# Bond order as the covariance of atomic populations

## 1. Definitions and statement

**Basis.** Take $M$ linearly independent spin orbitals $\chi_\mu$, each assigned to one atom, with overlap matrix $S$. Matrices refer to the orthonormal Löwdin basis $\chi S^{-1/2}$ unless another basis is named. Its functions inherit the atom labels of the $\chi_\mu$.

**State.** $\Phi$ is the normalized Slater determinant of $N$ orthonormal spin orbitals $\varphi_1,\dots,\varphi_N$, and $\langle\cdot\rangle$ is the expectation value in $\Phi$. The orbital coefficients form the columns of an $M\times N$ matrix $C$, which defines the one-electron density matrix $\rho$:

$$C^\dagger C=1,\qquad \rho=CC^\dagger=\rho^2 . \tag{1}$$

**Partition.** Each atom $A$ has a projector $\Pi_A$, with

$$\Pi_A\Pi_B=\delta_{AB}\Pi_A,\qquad \sum_A\Pi_A=1 . \tag{2}$$

Let $E_A$ be diagonal, with ones for the functions on $A$ and zeros elsewhere. Two choices satisfy (2):

- Löwdin partition: $\Pi_A=E_A$, which is Hermitian.
- Mulliken partition: $\Pi_A=S^{1/2}E_AS^{-1/2}$, which need not be Hermitian.

**Populations.** With $\Pi_A(m)$ acting on electron $m$, define

$$\hat N_A=\sum_{m=1}^N\Pi_A(m),\qquad n_A=\langle\hat N_A\rangle,\qquad K_{AB}=\langle\hat N_A\hat N_B\rangle-n_An_B . \tag{3}$$

The projectors commute by (2), so the $\hat N_A$ commute and the covariance $K_{AB}$ is symmetric. Its diagonal is $\operatorname{var}N_A=K_{AA}$.

**Bond index.** For $A\ne B$, define the bond order and the valence by

$$B_{AB}=2\operatorname{tr}(\Pi_A\rho\,\Pi_B\rho),\qquad V_A=\sum_{B\ne A}B_{AB} . \tag{4}$$

The Löwdin partition gives $B_{AB}=2\sum_{\mu\in A}\sum_{\nu\in B}|\rho_{\mu\nu}|^2$. The Mulliken partition gives $B_{AB}=2\sum_{\mu\in A}\sum_{\nu\in B}(DS)_{\mu\nu}(DS)_{\nu\mu}$, where $D=S^{-1/2}\rho S^{-1/2}$ is the density matrix in the original basis.

For a closed shell there are two equal spin blocks, each half the spin-summed density matrix. Call that matrix $P^{\rm L}$ in the Löwdin basis and $P$ in the original one. The two expressions become the Wiberg and Mayer indices, with sums over spatial functions:

$$B^{\rm W}_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}|P^{\rm L}_{\mu\nu}|^2,\qquad B^{\rm M}_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}(PS)_{\mu\nu}(PS)_{\nu\mu} .$$

**Result.** Under (1) and (2),

$$\boxed{B_{AB}=-2\left(\langle\hat N_A\hat N_B\rangle-\langle\hat N_A\rangle\langle\hat N_B\rangle\right),\qquad A\ne B,} \tag{5}$$

$$\boxed{\operatorname{var}N_A=\tfrac12\sum_{B\ne A}B_{AB}.} \tag{6}$$

## 2. First derivation: particle–hole excitations

**Step 1. Operators.** Complete the occupied orbitals to an orthonormal basis of the $M$-dimensional space, and take matrix elements in this basis. Indices $i,j$ are occupied, $a,b$ empty, and $p,q$ either. The fermion operators obey $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$. Then

$$|\Phi\rangle=c_1^\dagger\cdots c_N^\dagger|0\rangle,\qquad \hat N_A=\sum_{pq}(\Pi_A)_{pq}\,c_p^\dagger c_q .$$

An empty orbital cannot be emptied and a filled one cannot be filled again:

$$c_a|\Phi\rangle=0,\qquad c_i^\dagger|\Phi\rangle=0 . \tag{7}$$

**Step 2. Action on the ket.** The terms of $\hat N_A|\Phi\rangle$ fall into three classes.

- $q$ empty: the term vanishes by (7).
- $q=i$, $p=j$: $c_j^\dagger c_i|\Phi\rangle=(\delta_{ij}-c_ic_j^\dagger)|\Phi\rangle=\delta_{ij}|\Phi\rangle$.
- $q=i$, $p=a$: the term is proportional to the single excitation $|\Phi_i^a\rangle=c_a^\dagger c_i|\Phi\rangle$.

Since $\langle\Phi|c_a^\dagger=0$, the excitations are orthogonal to $\Phi$. Hence $n_A=\sum_i(\Pi_A)_{ii}=\operatorname{tr}(\rho\Pi_A)$, and for any atom $B$

$$(\hat N_B-n_B)|\Phi\rangle=\sum_{jb}(\Pi_B)_{bj}\,|\Phi_j^b\rangle . \tag{8}$$

**Step 3. Action on the bra.** Apply the same argument to $\hat N_A^\dagger$, whose matrix is $\Pi_A^\dagger$, and take the adjoint:

$$\langle\Phi|(\hat N_A-n_A)=\sum_{ia}(\Pi_A)_{ia}\,\langle\Phi_i^a| . \tag{9}$$

**Step 4. Overlap of the excitations.** One anticommutation gives

$$\langle\Phi_i^a|\Phi_j^b\rangle=\langle c_i^\dagger c_ac_b^\dagger c_j\rangle=\delta_{ab}\langle c_i^\dagger c_j\rangle-\langle c_i^\dagger c_b^\dagger c_ac_j\rangle=\delta_{ab}\delta_{ij} .$$

The four-operator term drops out because $c_ac_j|\Phi\rangle=-c_jc_a|\Phi\rangle=0$.

**Step 5. Covariance.** $K_{AB}$ is the product of the bra (9) with the ket (8). The occupied space has projector $\rho$ and the empty space has projector $1-\rho$, so

$$K_{AB}=\sum_{ia}(\Pi_A)_{ia}(\Pi_B)_{ai}=\operatorname{tr}\left[\rho\,\Pi_A(1-\rho)\Pi_B\right] . \tag{10}$$

Expand the bracket and use $\Pi_A\Pi_B=\delta_{AB}\Pi_A$:

$$K_{AB}=\delta_{AB}\,n_A-\operatorname{tr}(\Pi_A\rho\,\Pi_B\rho) . \tag{11}$$

For $A\ne B$ the first term is absent and the second is $-B_{AB}/2$. This is (5).

**Step 6. Sum rule.** Completeness of the projectors gives $\sum_B\hat N_B=\sum_pc_p^\dagger c_p=\hat N$. The state has $\hat N|\Phi\rangle=N|\Phi\rangle$, so $\sum_Bn_B=N$ and

$$\sum_BK_{AB}=\langle\hat N_A(\hat N-N)\rangle=0 . \tag{12}$$

Separate the term $B=A$ and insert (5) in the others:

$$\operatorname{var}N_A=-\sum_{B\ne A}K_{AB}=\tfrac12\sum_{B\ne A}B_{AB} .$$

This is (6).

## 3. Second derivation: a generating determinant

This route works with the antisymmetric wavefunction and the occupied orbitals.

**Step 1. Generating function.** Give each atom a real variable $\lambda_A$, write $\partial_A=\partial/\partial\lambda_A$, and set

$$G(\lambda)=\Big\langle\exp\sum_A\lambda_A\hat N_A\Big\rangle .$$

The $\hat N_A$ commute, so each derivative brings down one population operator. At $\lambda=0$ this gives $G=1$, $\partial_AG=n_A$ and $\partial_A\partial_BG=\langle\hat N_A\hat N_B\rangle$. Therefore

$$n_A=\partial_A\ln G\,\big|_0,\qquad K_{AB}=\partial_A\partial_B\ln G\,\big|_0 . \tag{13}$$

**Step 2. Factorization.** Operators on different electrons commute, so the exponential is a product $U(1)\cdots U(N)$ with $U=\exp\sum_A\lambda_A\Pi_A$. By (2), $(\sum_A\lambda_A\Pi_A)^r=\sum_A\lambda_A^r\Pi_A$ for every integer $r\ge0$. Summing the exponential series,

$$U=\sum_Ae^{\lambda_A}\Pi_A .$$

**Step 3. Expectation value.** Write the state as a sum over permutations $\sigma$:

$$\Phi=\frac1{\sqrt{N!}}\sum_\sigma\operatorname{sgn}\sigma\prod_{m=1}^N\varphi_{\sigma(m)}(m) .$$

The integral over all electrons splits into one-electron integrals:

$$G=\frac1{N!}\sum_{\sigma,\sigma'}\operatorname{sgn}\sigma\,\operatorname{sgn}\sigma'\prod_m\langle\varphi_{\sigma(m)}|U|\varphi_{\sigma'(m)}\rangle .$$

Relabel the factors by $i=\sigma(m)$ and put $\omega=\sigma'\sigma^{-1}$. The two signs combine to $\operatorname{sgn}\omega$. Each $\omega$ occurs $N!$ times, which cancels the prefactor and leaves $\sum_\omega\operatorname{sgn}\omega\prod_i\langle\varphi_i|U|\varphi_{\omega(i)}\rangle$. This is the Leibniz formula for an $N\times N$ determinant:

$$G=\det X,\qquad X=\sum_Ae^{\lambda_A}T_A,\qquad T_A=C^\dagger\Pi_AC . \tag{14}$$

By (1) and (2), $\sum_AT_A=1$. Thus $X(0)=1$, and $X$ is invertible near $\lambda=0$.

**Step 4. Derivatives.** Jacobi's formula for an invertible matrix, $\partial\ln\det X=\operatorname{tr}(X^{-1}\partial X)$, gives

$$\partial_A\ln G=e^{\lambda_A}\operatorname{tr}(X^{-1}T_A) .$$

Differentiate again, using $\partial X^{-1}=-X^{-1}(\partial X)X^{-1}$:

$$\partial_A\partial_B\ln G=\delta_{AB}\,e^{\lambda_A}\operatorname{tr}(X^{-1}T_A)-e^{\lambda_A+\lambda_B}\operatorname{tr}(X^{-1}T_BX^{-1}T_A) .$$

At $\lambda=0$, by (13),

$$n_A=\operatorname{tr}T_A,\qquad K_{AB}=\delta_{AB}\operatorname{tr}T_A-\operatorname{tr}(T_AT_B) . \tag{15}$$

**Step 5. Bond index.** Cyclic invariance of the trace and $\rho=CC^\dagger$ give

$$\operatorname{tr}(T_AT_B)=\operatorname{tr}(C^\dagger\Pi_ACC^\dagger\Pi_BC)=\operatorname{tr}(\Pi_A\rho\,\Pi_B\rho) .$$

For $A\ne B$, (15) therefore reads $K_{AB}=-B_{AB}/2$. This is (5).

**Step 6. Sum rule.** Add the same number $\eta$ to every $\lambda_A$. Then $X$ is multiplied by $e^\eta$, and its determinant by $e^{N\eta}$. Differentiating $\ln G$ with respect to $\eta$ gives $\sum_B\partial_B\ln G=N$ throughout a neighbourhood of $\lambda=0$. A further derivative $\partial_A$ gives $\sum_BK_{AB}=0$. With Step 5, this is (6).

**Corollary for Hermitian projectors.** Here $T_A=(\Pi_AC)^\dagger(\Pi_AC)$ is positive semidefinite, and so is $1-T_A=\sum_{B\ne A}T_B$. The eigenvalues $\tau_i$ of $T_A$ thus lie in $[0,1]$. Set all variables except $\lambda_A$ to zero in (14):

$$G=\prod_{i=1}^N\left(1-\tau_i+\tau_ie^{\lambda_A}\right),\qquad V_A=2\operatorname{var}N_A=2\sum_i\tau_i(1-\tau_i) . \tag{16}$$

The population is distributed as a sum of independent variables, each equal to 1 with probability $\tau_i$ and to 0 otherwise. Zero valence is equivalent to every $\tau_i$ being 0 or 1, that is, to a sharp integer population.

## 4. What each route assumes

**Shared premises.** Both routes use a finite basis, one determinant of orthonormal spin orbitals, and the partition (2). Neither uses a Hamiltonian, a variational condition or a spin restriction, so (5) and (6) cover open-shell and unrestricted determinants. Unitary mixing of the occupied orbitals leaves $\rho$, and with it every $B_{AB}$, unchanged.

| Ingredient | First route | Second route |
|---|---|---|
| Fermi statistics | anticommutation relations | signs of permutations |
| Single determinant | annihilation conditions (7) | determinant form (14) |
| Empty orbitals | intermediate states in (10) | not introduced |
| $\Pi_A\Pi_B=\delta_{AB}\Pi_A$ | at the end, from (10) to (11) | at the start, in (13) and in $U$ |
| Fixed $N$ | eigenvalue of $\hat N$ | scaling of $G$ by $e^{N\eta}$ |

**Reach of the first route.** Equation (10) holds for any two one-electron operators. If overlapping atomic weights replace the projectors in (3) and (4), it gives

$$-2K_{AB}=B_{AB}-2\operatorname{tr}(\rho\,\Pi_A\Pi_B),\qquad A\ne B .$$

The condition $\Pi_A\Pi_B=0$ removes the extra term.

**Reach of the second route.** It uses the projector algebra from the first step. In return, (14) generates the cumulants of every order by further differentiation.

**Hermiticity.** Neither proof needs it, but a reading in terms of probabilities does. For Hermitian projectors, $B_{AB}=2\operatorname{tr}(YY^\dagger)\ge0$ with $Y=\Pi_A\rho\,\Pi_B$, so the populations of two different atoms have $K_{AB}\le0$.

The Mulliken partition can violate this sign. Take one normalized, doubly occupied real orbital $u_1\chi_1+u_2\chi_2$, with normalized spatial functions on two atoms and overlap $S_{12}>0$. Then $T_1$ is $x=u_1(u_1+S_{12}u_2)$ times the $2\times2$ unit matrix, and $B_{12}=4x(1-x)$. If $u_1u_2<0$ and $|u_1|<S_{12}|u_2|$, both $x$ and $B_{12}$ are negative. Equation (6) still holds, but its negative left side is not the variance of a probability distribution.

**Single determinant.** Equation (12) needs completeness and fixed $N$, so it holds for correlated states too. Equation (5) does not extend to all such states. Take two atoms with one orthonormal spatial orbital each, and

$$|\Psi\rangle=\sqrt w\,|A{\uparrow}\,A{\downarrow}\rangle+\sqrt{1-w}\,|B{\uparrow}\,B{\downarrow}\rangle,\qquad 0<w<1 .$$

The two configurations differ in two spin orbitals. Hence $\rho_{\mu\nu}=\langle\Psi|c_\nu^\dagger c_\mu|\Psi\rangle$ is diagonal, and (4) gives $B_{AB}=0$. Yet $N_A$ is 2 with probability $w$ and 0 otherwise, so $-2K_{AB}=2\operatorname{var}N_A=8w(1-w)>0$.

## 5. LiF near the ionic limit

Both models below use independent electrons, orthonormal orbitals and $\Pi_A=E_A$. Li has a core of charge $+1$ and one $s$ orbital at energy $+\Delta/2$. The F $p$ level lies at $-\Delta/2$, with $\Delta>0$. The coupling is $t$, and $\theta=t/\Delta$; the ionic limit is $\theta\to0$. Let $x$ be the Li occupation per spin and $Q=1-2x$ the Li charge in units of the elementary charge.

### One Li–F pair

Keep one $p$ orbital and two electrons. The lower eigenvector of the $2\times2$ Hamiltonian has

$$x=\tfrac12\left[1-(1+4\theta^2)^{-1/2}\right] .$$

Both eigenvalues of $T_{\rm Li}$ equal $x$. By (16), Li holds 0, 1 or 2 electrons with probabilities $(1-x)^2$, $2x(1-x)$ and $x^2$. Hence

$$B_{\rm LiF}=2\operatorname{var}N_{\rm Li}=4x(1-x)=1-Q^2=\frac{4\theta^2}{1+4\theta^2} .$$

In this model the bond order is twice the probability of finding neutral atoms.

### Rock-salt lattice

Let Li and F alternate on a simple cubic grid of unit spacing, in an assumed periodic block of $8\times8\times8$ sites. Give each F three $p$ orbitals and each formula unit six electrons. The $s$ orbital at $\mathbf R$ couples with element $\pm t$ to the orbital $p_\alpha$ at $\mathbf R\pm\mathbf e_\alpha$, for $\alpha=1,2,3$. All other couplings are zero.

The Bloch Hamiltonian has $H_{sp_\alpha}=2it\sin k_\alpha$. Two $p$ combinations stay at $-\Delta/2$. The third mixes with $s$ to give energies $\pm\Delta\varepsilon/2$, where

$$\varepsilon(\mathbf k)=\Big(1+16\theta^2\sum_\alpha\sin^2k_\alpha\Big)^{1/2} .$$

The three negative bands are filled, and the gap is $\Delta$, reached at $\mathbf k=0$. Per spin, $\rho=\tfrac12[1-(H^2)^{-1/2}H]$. The matrix $H^2$ has no $s$–$p$ elements and has $s$ element $(\Delta\varepsilon/2)^2$, so

$$\rho_{ss}=\tfrac12\left(1-\varepsilon^{-1}\right),\qquad \rho_{sp_\alpha}=-\frac{2i\theta\sin k_\alpha}{\varepsilon} .$$

An overbar denotes the average over $k_\alpha=2\pi l_\alpha/8$ with $l_\alpha=0,\dots,7$. Elements between sites are $\overline{\rho(\mathbf k)\,e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}}$. The on-site element gives $x$, and (11) gives the variance $2x-2x^2$:

$$Q=\overline{\varepsilon^{-1}},\qquad \operatorname{var}N_{\rm Li}=\tfrac12(1-Q^2) . \tag{17}$$

For the neighbour along $\mathbf e_1$, the $p_2$ and $p_3$ elements vanish by parity. The $p_1$ element is $-2\theta\,\overline{\varepsilon^{-1}\sin^2k_1}$. With two spins, (4) gives the nearest-neighbour bond order

$$B_1=16\theta^2\left(\overline{\varepsilon^{-1}\sin^2k_1}\right)^2 . \tag{18}$$

Parseval's theorem sums the bond orders from one Li to all F atoms, and to all other Li atoms:

$$\Sigma_{\rm F}=4\sum_\alpha\overline{|\rho_{sp_\alpha}|^2}=1-\overline{\varepsilon^{-2}},\qquad \Sigma_{\rm Li}=4\left(\overline{\rho_{ss}^2}-x^2\right)=\overline{\varepsilon^{-2}}-Q^2 . \tag{19}$$

Their sum is $V_{\rm Li}=1-Q^2$, twice the variance in (17), as (6) requires.

Expand in $\theta$, using $\overline{\sin^2k_\alpha}=1/2$:

$$Q=1-12\theta^2+O(\theta^4),\qquad B_1=4\theta^2+O(\theta^4),\qquad \operatorname{var}N_{\rm Li}=12\theta^2+O(\theta^4) .$$

Half the sum of the six nearest-neighbour bond orders thus supplies the whole variance at order $\theta^2$. The remaining bonds contribute $O(\theta^4)$.

Set $\Delta$ equal to the compiled fundamental gap of rock-salt LiF, 14.2 eV (Wing 2021). The three couplings in the table are assumed, so the entries, from (17)–(19), belong to the model.

| $t$ (eV) | $Q$ | $\operatorname{var}N_{\rm Li}$ | $B_1$ | $\Sigma_{\rm F}$ | $\Sigma_{\rm Li}$ | $6B_1/V_{\rm Li}$ (%) |
|---|---|---|---|---|---|---|
| 0.5 | 0.9855 | 0.0144 | 0.00479 | 0.0288 | 3.38 × 10⁻⁵ | 99.9 |
| 1 | 0.9460 | 0.0525 | 0.0174 | 0.105 | 4.25 × 10⁻⁴ | 99.6 |
| 2 | 0.8286 | 0.157 | 0.0515 | 0.310 | 0.00317 | 98.7 |

As $t$ decreases through these values, the Li charge rises, the variance and the bond order $B_1$ fall, and the nearest neighbours take a growing share of the valence. At $t=0$ every ion has a sharp population and every $B_{AB}$ vanishes.

The coupling $t$ is varied in the figure at fixed $\Delta=14.2$ eV, with the valence $V_{\rm Li}=2\operatorname{var}N_{\rm Li}$ of the lattice split into the nearest-neighbour part $6B_1$ and the remaining bonds, on logarithmic axes. At small $t$, both $V_{\rm Li}$ and $6B_1$ follow the leading term $24\theta^2$, while the remainder vanishes as $\theta^4$. At larger $t$ the valence falls well below the leading term, yet the six nearest neighbours still carry almost all of it.

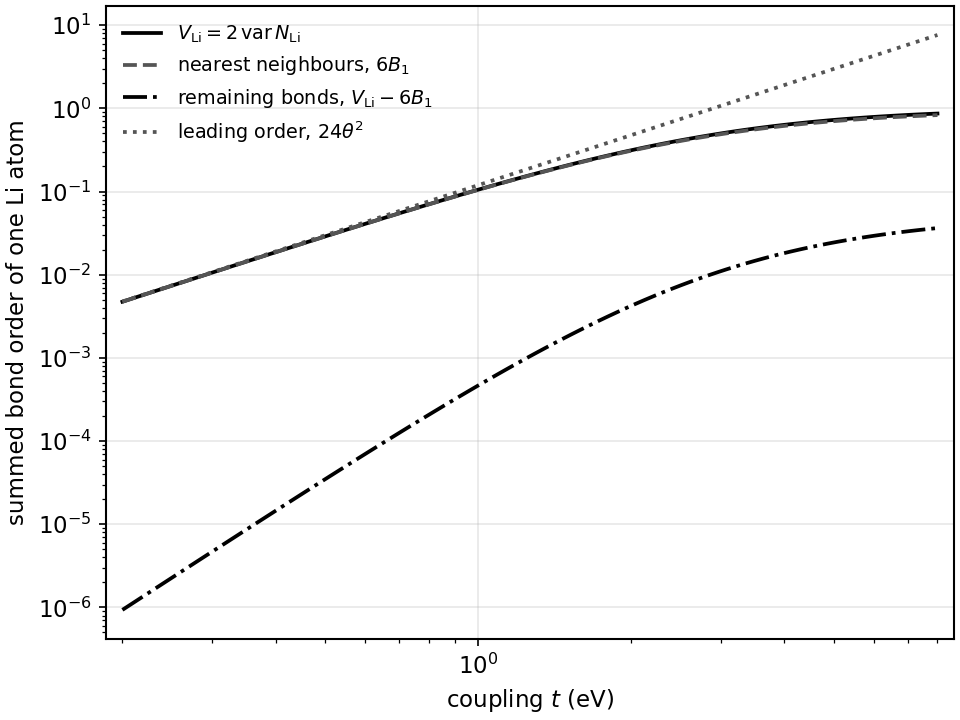

